Dear colleague,

For your grating, the space width that stays fixed through focus is half the pitch, whatever the mask duty. The duty sets the dose that prints it and the focus range over which it survives.

Premises. The mask is thin and binary, with clear spaces of width m at pitch p (image scale), one space centred at x = 0. Light is coherent, on axis and polarised along the lines. The lens is free of aberrations and passes orders 0 and ±1 with unit amplitude transmission. The image medium has index 1. The resist opens where D·I > D₀, with D the clear-field dose, D₀ the threshold dose, and I the intensity in a single image plane relative to the clear field.

Scaling. The lengths p, m, λ and defocus z give d = m/p, s = λ/p and z/λ; the dose gives D/D₀. NA selects the orders. The order amplitudes are a₀ = d and a₁ = sin(πd)/π. With r = a₁/a₀ and K = cos(2πx/p),

I = d²[1 + 4rK cos φ + 4r²K²],
φ = 2πqz/λ, q = 1 − √(1 − s²).

Thus s and z/λ enter through φ alone. The focus term vanishes where K = 0, at x = ±p/4. Hence

w_iso = p/2, I_iso = d², D_iso = D₀/d².

Dose. Put u = D_iso/D = 1 + δ and C = cos φ > 0. The edge of the central space obeys

cos(πw/p) = [−C + √(C² + δ)]/(2r).

For small |δ|,

w = p/2 − pδ/(4πrC) + pδ²/(16πrC³) + …

The crossover scale is |δ| = C², where the two terms under the root are equal in size. For small φ, the leading focus-induced change is −pδφ²/(8πr): an underdosed space (δ > 0) shrinks and an overdosed one grows. As φ → π/2, with η = π/2 − φ, C = η − η³/6 + …, so the linear dose range closes as η².

The dose extremes in focus are as follows.
Low dose: with g = 1 + 2r − √u → 0, w = (p/π)√(g/r)·[1 + g/(24r) + …].
High dose, r > 1/2: the line centre opens at √u = 2r − 1. With g = √u − (2r − 1) → 0, w = (p/π)arccos(1 − 1/r) − pg/[2π√(2r − 1)] + …
High dose, r < 1/2: with g = √u − (1 − 2r) → 0, w = p − (p/π)√(g/r)·[1 + g/(24r) + …], and the line vanishes.
These two cases meet at r = 1/2, or d = 0.603.

Focus range. At D_iso the intensity at the line centre, K = −1, reaches threshold when cos φ = r. An extra opening then appears, although the intensity at p/4 has not moved. Around best focus, one space of width p/2 per period therefore requires |z| < z_s, where

z_s = λ arccos(r)/(2πq).

Duty. For d → 0, arccos r = (πd/√3)(1 − π²d²/90 + …), and D_iso grows as 1/d². For e = 1 − d → 0, arccos r = π/2 − e − e² + …, and D_iso/D₀ = 1 + 2e + … The leading forms of arccos r, πd/√3 and π/2, cross at d = √3/2.

Pitch. For s → 0 at fixed d, z_s = [p² arccos(r)/(πλ)](1 − s²/4 + …). For s → 1, which requires NA → 1, z_s = [λ arccos(r)/(2π)](1 + √(2(1 − s)) + …). The leading forms of q, s²/2 and 1, have equal errors at s = √(4√3 − 6) = 0.963.

NA. Three beams require λ/NA < p < 2λ/NA. Below this range only order 0 passes and the image is uniform. Just above it, order ±2 enters with a₂ = sin(2πd)/(2π) and phase φ₂, and at x = p/4

I = a₀² − 4a₀a₂ cos φ₂ + 4a₂².

The fixed point at p/4 is then lost unless a₂ = 0, that is d = 1/2.

Your setting. I use an assumed ArF wavelength of 193 nm, with NA 0.93, p = 260 nm and m = 150 nm. The three-beam range is 208 to 415 nm, so your pitch lies inside it. Here d = 0.577, s = 0.742 and r = 0.536.

Isofocal space: 130 nm
Isofocal threshold: 0.333 of the clear field
Isofocal dose: 3.00 D₀
Onset of the extra opening: |z| = 93.6 nm

Your duty lies below both duty crossovers, and your s lies below the pitch crossover.

The plot below shows I from the centre of the space to the centre of the line, for your λ, p and m, at best focus, at a defocus of 50 nm and at z_s. All three curves cross at x = p/4, where I = I_iso, so at D_iso this edge stays in place. At z_s the line centre has also risen to I_iso, which is the onset of the extra opening.

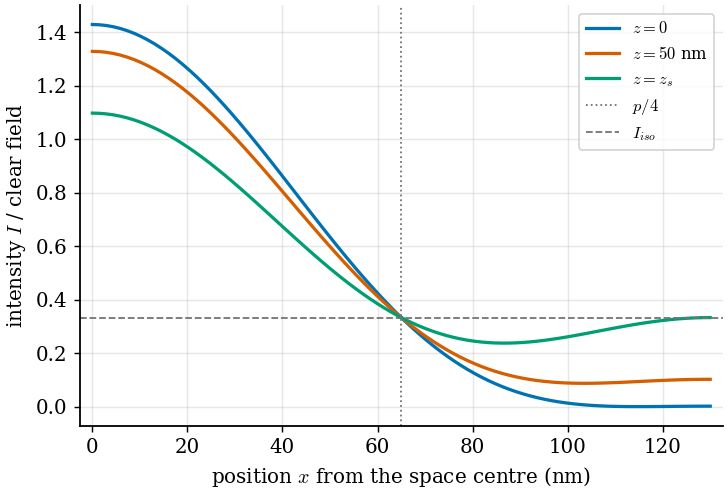

Printing the space at its mask width in focus instead takes 5.43 D₀, or δ = −0.447. At a defocus of 50 nm that space has grown from 150 to 155.1 nm, while the isofocal space is still 130 nm. To hold the width through focus, set the dose to D_iso; to change the held width within this three-beam model, change the pitch.